\section*{Limits and scaling of the rigid rotor sum}

\subsection*{Model and dimensionless groups}

I take a rigid linear rotor of reduced mass $\mu$ and bond length $r$ in the canonical ensemble. Its levels are $k\theta J(J+1)$ with degeneracy $2J+1$, where $k$ is Boltzmann's constant and $\theta=\hbar^2/(2\mu r^2k)$. The two nuclei are identical, with spin $s$, multiplicity $g=2s+1$ and exchange sign $\epsilon=(-1)^{2s}$. I assume that the electronic and vibrational state is fixed and symmetric under exchange, that the energy is independent of nuclear spin, and that even and odd $J$ are in equilibrium with each other. All results rest on these premises and refer to the rotation and nuclear spin of one molecule.

My model of H$_2$ has the assumed values $\theta=85$~K and $g=2$, so $\epsilon=-1$. I evaluate it at $T=600$~K, and all numbers below are the model's.

From $\hbar$, $\mu r^2$ and $kT$ I can form one independent dimensionless group,
\begin{equation}
x=\frac{\theta}{T}=\frac{\lambda^2}{4\pi r^2},\qquad
\lambda=\frac{2\pi\hbar}{\sqrt{2\pi\mu kT}} .
\end{equation}
Thus $1/x$ is the area of the sphere of orientations in units of the squared thermal wavelength. At fixed $g$, every crossover temperature is a pure number times $\theta$ and scales as $1/(\mu r^2)$. My setting has $x=0.142$ and $\lambda/r=1.33$.

Exchange symmetry gives even $J$ the spin weight $g(g+\epsilon)/2$ and odd $J$ the weight $g(g-\epsilon)/2$. I define
\begin{equation}
Z=\sum_{J=0}^{\infty}(2J+1)e^{-xJ(J+1)},\qquad
D=\sum_{J=0}^{\infty}(-1)^J(2J+1)e^{-xJ(J+1)},
\end{equation}
so that the partition function is
\begin{equation}\label{eq:Q}
Q=\frac{g^2}{2}\,Z\,(1+\delta),\qquad \delta=\frac{\epsilon D}{gZ}.
\end{equation}
The divisor 2 is the symmetry number, and $\delta$ carries the remaining effect of exchange. Energy, heat capacity and entropy follow from
\begin{equation}\label{eq:thermo}
\frac{U}{kT}=-x\,\partial_x\ln Q,\qquad
\frac{C}{k}=x^2\partial_x^2\ln Q,\qquad
\frac{S}{k}=\ln Q+\frac{U}{kT}.
\end{equation}
By ``direct sum'' I mean these quantities computed from the levels up to $J=24$.

\subsection*{Small $x$: the power series}

Completing the square gives $Z=e^{x/4}\sum_J f(J+\tfrac12)$ with $f(u)=2ue^{-xu^2}$. The midpoint form of the Euler--Maclaurin formula, with Bernoulli polynomials $B_{2p}$, reads
\begin{equation}
\sum_{J=0}^{\infty}f(J+\tfrac12)\sim\int_0^\infty f\,du
-\sum_{p\ge1}\frac{B_{2p}(\tfrac12)}{(2p)!}\,f^{(2p-1)}(0).
\end{equation}
The remainder after $p$ terms is bounded by a constant times $\int_0^\infty|f^{(2p)}|\,du\propto x^{p-1}$, so the expansion is asymptotic as $x\to0$. The integral of $f$ is $1/x$, and $f^{(2n+1)}(0)=2(2n+1)!\,(-x)^n/n!$. I use $B_{2p}(\tfrac12)=2(-1)^p(2p)!\,\eta(2p)/(2\pi)^{2p}$, where $\eta(z)=(1-2^{1-z})\zeta(z)$, and obtain
\begin{equation}\label{eq:an}
Z\sim e^{x/4}\Big[\frac1x+\sum_{n\ge0}a_nx^n\Big],\qquad
a_n=\frac{2\,\eta(2n+2)\,\Gamma(n+\tfrac32)}{\pi^{2n+5/2}} .
\end{equation}
The first two coefficients are $a_0=1/12$ and $a_1=7/480$. Multiplying out the exponential gives the Mulholland expansion
\begin{equation}
Z\sim\frac1x+\frac13+\frac{x}{15}+\frac{4x^2}{315}+\frac{x^3}{315}+\cdots .
\end{equation}
The same summation formula applies to the $x$ derivatives of $f$, so I may differentiate term by term. Leaving $\delta$ to the next steps, I find
\begin{align}
\ln Q&\sim\ln\frac{g^2}{2x}+\frac{x}{3}+\frac{x^2}{90}+\frac{8x^3}{2835}+\frac{59x^4}{56700}+\cdots,\label{eq:lnQ}\\
\frac{U}{kT}&\sim1-\frac{x}{3}-\frac{x^2}{45}-\frac{8x^3}{945}-\frac{59x^4}{14175}-\cdots,\\
\frac{C}{k}&\sim1+\frac{x^2}{45}+\frac{16x^3}{945}+\frac{59x^4}{4725}+\cdots.\label{eq:C}
\end{align}
The first correction is a constant energy shift, $U=kT-k\theta/3+\cdots$. It therefore drops out of $C$ and of the entropy, $S/k=\ln(g^2/2x)+1-x^2/90+O(x^3)$. The symmetry number lowers $S$ by $k\ln2$ and leaves $U$ and $C$ unchanged.

\subsection*{Large order: divergence}

Since $\eta\to1$ at large argument, the ratio of successive terms in \eqref{eq:an} approaches $(n+\tfrac32)x/\pi^2$. The series diverges for every $x>0$, and for small $x$ its terms shrink until $n+\tfrac32$ passes $\pi^2/x$. By Stirling's formula the least term, relative to the leading $1/x$, is
\begin{equation}\label{eq:least}
a_nx^{n+1}\big|_{\min}\simeq2\sqrt2\,e^{-\pi^2/x}.
\end{equation}
In my setting it lies at $n=69$ and equals $1.6 \times 10^{-30}$.

\subsection*{Small $x$: exchange}

The summand of $D$ is unchanged by $J\to-1-J$. Hence $D=e^{x/4}\sum u\sin(\pi u)\,e^{-xu^2}$, with $u$ running over all positive and negative half-odd integers. Poisson summation with
\begin{equation}
\int_{-\infty}^{\infty}u\sin(qu)\,e^{-xu^2}du=\frac{\sqrt\pi\,q}{2x^{3/2}}\,e^{-q^2/4x}
\end{equation}
gives
\begin{equation}
D=e^{x/4}\Big(\frac{\pi}{x}\Big)^{3/2}\sum_{m=0}^{\infty}(-1)^m(2m+1)e^{-(2m+1)^2y},
\qquad y=\frac{\pi^2}{4x}.
\end{equation}
The exponent can be written $y=\pi(\pi r/\lambda)^2$, so it compares the half circumference $\pi r$, the path that exchanges the nuclei, with the thermal wavelength. Dividing by \eqref{eq:an}, I get
\begin{equation}\label{eq:delta}
\delta=\frac{\epsilon\,\pi^{3/2}}{g\sqrt x}\,e^{-y}\Big[1-\frac{x}{12}+O(x^2)\Big].
\end{equation}
This vanishes faster than any power of $x$, so it changes no coefficient in \eqref{eq:lnQ}--\eqref{eq:C}. It nevertheless exceeds the least term \eqref{eq:least} at small $x$, because that term falls as $e^{-4y}$.

Each application of $x\partial_x$ to $e^{-y}$ brings down a factor $y$. Inserting $\ln(1+\delta)$ in \eqref{eq:thermo} gives the exchange contributions
\begin{equation}\label{eq:ex}
\frac{U_{\rm ex}}{kT}=-\delta\,\big[y-\tfrac12+O(x)\big],\qquad
\frac{C_{\rm ex}}{k}=\delta\,\big[y^2-3y+O(1)\big].
\end{equation}
They scale as $1/g$ and vanish in the limit of large spin. For half-odd spin, $C_{\rm ex}$ is negative at small $x$ and opposes the power series.

\subsection*{Large $x$}

For $g>1$ the two lowest levels have the weight ratio $\rho=3(g-\epsilon)/(g+\epsilon)$, which is $9$ in my model and tends to 3 as $g\to\infty$. With $w=\rho e^{-2x}$ I have $Q\propto1+w+O(e^{-6x})$, and so
\begin{equation}
\frac{C}{k}=4x^2w\,\big[1-2w+O(e^{-4x})\big].
\end{equation}
For $g=1$ the odd levels are absent. Then $Q=1+5e^{-6x}+\cdots$ and $C/k=180x^2e^{-6x}(1-10e^{-6x}+\cdots)$.

For $g>1$, keeping the two lowest levels to all orders in $w$ gives $C/k=x^2\,\mathrm{sech}^2(x-\tfrac12\ln\rho)$. Its maximum obeys
\begin{equation}
x_p\tanh\big(x_p-\tfrac12\ln\rho\big)=1,\qquad C_p/k=x_p^2-1 .
\end{equation}
This puts the peak that ends the frozen regime at $48.6$~K, with height $2.06\,k$. The direct sum gives $48.9$~K and $2.07\,k$.

\subsection*{Crossovers on the classical side}

I locate the change from exchange to power-law behaviour in $C$ by equating the leading terms, $x^2/45=|\delta|y^2$. With $x=\pi^2/4y$ and the leading factor of \eqref{eq:delta}, this becomes
\begin{equation}
y-\frac92\ln y=\ln\frac{1440}{\pi^{7/2}g},\qquad T_\times=\frac{4y}{\pi^2}\,\theta ,
\end{equation}
where I take the root with $y>9/2$. The spin thus enters $T_\times$ through a logarithm. For my model this estimate is $505$~K. Keeping the $x^3$ term of \eqref{eq:C} and the displayed corrections in \eqref{eq:delta} and \eqref{eq:ex} moves it to $486$~K. The two contributions have opposite signs, so $C$ crosses $k$ there; the direct sum crosses at $485$~K.

Since $C$ returns to $k$ from above as $T\to\infty$, it has a further maximum above $T_\times$. The direct sum places it at $581$~K, with $C/k-1=4.55 \times 10^{-4}$.

For a tolerance $\tau=0.01$, the first correction to $U/kT$ equals $\tau$ at $T=\theta/(3\tau)=2830$~K. The term $x^2/45$ in $C/k$ equals $\tau$ at $T=\theta/\sqrt{45\tau}=127$~K, but the direct sum has already fallen to $C=(1-\tau)k$ at $365$~K. At this tolerance exchange sets the lower end of the classical range of $C$.

Temperature is varied in the plot at fixed $\theta=85$~K and $g=2$, to compare $C/k-1$ from the direct sum with the series \eqref{eq:C} through $x^3$, the exchange term \eqref{eq:ex} and the sum of the two. The series alone stays positive and grows on cooling, but the negative exchange term grows much faster, so that $C$ passes through its maximum at $581$~K and falls below $k$ at $485$~K. Together the two contributions follow the direct sum closely through both features.

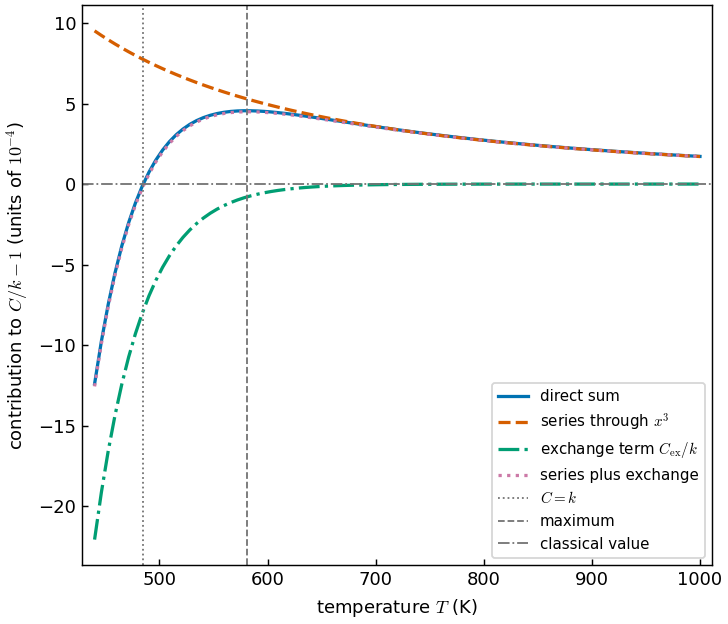

\subsection*{Numbers at $600$ K}

Here $y=17.4$. The table lists the terms of \eqref{eq:lnQ}--\eqref{eq:C} and the exchange terms \eqref{eq:delta} and \eqref{eq:ex}.

\begin{center}
\begin{tabular}{lccc}
\hline
Term & $\ln Q$ & $U/kT$ & $C/k$\\
\hline
classical & $2.647426$ & $1$ & $1$\\
order $x$ & $0.0472$ & $-0.0472$ & $0$\\
order $x^2$ & $2.23 \times 10^{-4}$ & $-4.46 \times 10^{-4}$ & $4.46 \times 10^{-4}$\\
order $x^3$ & $8.02 \times 10^{-6}$ & $-2.41 \times 10^{-5}$ & $4.81 \times 10^{-5}$\\
order $x^4$ & $4.19 \times 10^{-7}$ & $-1.68 \times 10^{-6}$ & $5.03 \times 10^{-6}$\\
exchange & $-1.99 \times 10^{-7}$ & $3.37 \times 10^{-6}$ & $-5.01 \times 10^{-5}$\\
\hline
total & $2.694879$ & $0.952309$ & $1.000449$\\
direct sum & $2.694879$ & $0.952309$ & $1.000450$\\
\hline
\end{tabular}
\end{center}

The energy lies $4.77$\% below $kT$, while the heat capacity lies $0.045$\% above $k$. In $\ln Q$ the exchange term is smaller in magnitude than the $x^4$ term. In $C$ it is multiplied by $y^2-3y=251$ and cancels the $x^3$ term to within a tenth. At this temperature the symmetry number 2 and the series therefore give the leading correction $C\simeq k[1+(\theta/T)^2/45]$, and carrying $C$ to the next order requires the exchange term as well.